Hi Nilufar,

You asked at which distance your code should switch from the $1/R^6$ attraction to the retarded $1/R^7$ one. For your pair, with transition energies of 4 and 6 eV, the two laws cross near 1000 Å, but I wouldn't switch there. Multiply the $1/R^6$ energy by a smooth factor instead, which you can take from panel (c).

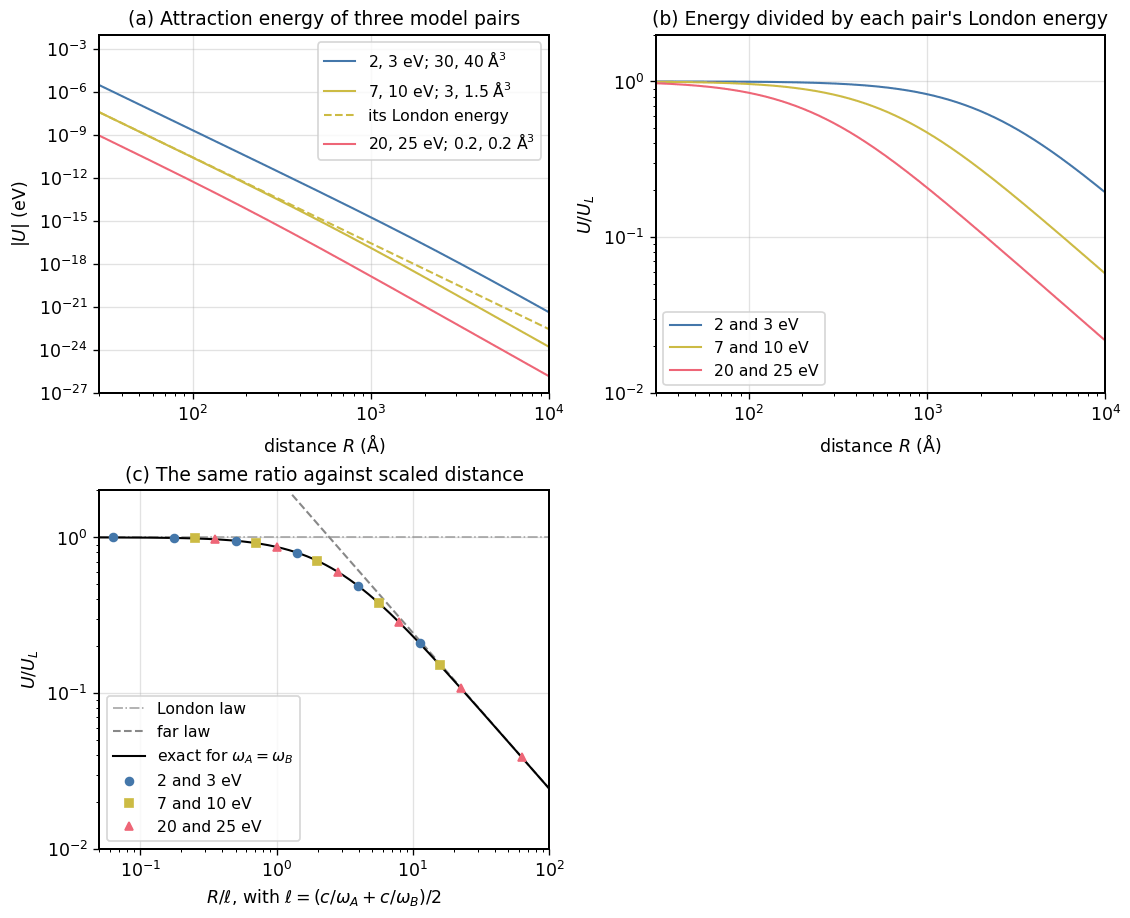

Start with the yellow pair in (a). The dashed line is its London energy $U_L$, the $1/R^6$ law. The solid line is the full energy $U$, and it peels away downwards until it runs steeper by one power of $R$. The cause is the travel time of light: each molecule responds to a fluctuation of the other that has already moved on.

Panel (b) divides each energy by its own $U_L$. The polarizabilities cancel, so what remains depends only on distance and transition energies. Look at the order in which the curves drop. The pair with the highest transition energies goes first, because its dipoles oscillate fastest and get out of step over the shortest path.

That suggests a natural ruler, the distance light covers in the time $1/\omega$, averaged over the two molecules. This is $\ell$ in (c), where $\omega_A$ and $\omega_B$ are the transition frequencies. Measured in $\ell$, the three pairs fall on practically one curve. For yours, with $\hbar c = 1973$ eV Å,

$$\ell=\tfrac12\left(\tfrac{1973}{4}+\tfrac{1973}{6}\right)\approx 411\ \text{Å}.$$

Your energies are also in the same proportion as those of the blue pair, 2 to 3, so the blue points apply to you exactly.

Now find where the two grey lines in (c) cross, at $R/\ell\approx2.4$. That is your 1000 Å. Go straight down from there to the black curve and read its height: this is the fraction of the London energy that is really left. Its inverse is the factor by which a hard switch would overestimate the attraction, and nowhere else would the switch do worse. That the two laws agree there is no sign that either is right: the black curve runs below both.

If you can live with an error of about 5%, the London law alone will do up to $0.5\,\ell$, roughly 200 Å, and the far law alone from about $10\,\ell$, roughly 4100 Å. Your runs in between need the curve.

All this is calculated for model molecules: point dipoles with one transition each, in their ground states and at zero temperature. If your molecules absorb strongly at several well-separated energies, send me the spectrum, since a single $\ell$ may then be too crude.

Best,
Tomasi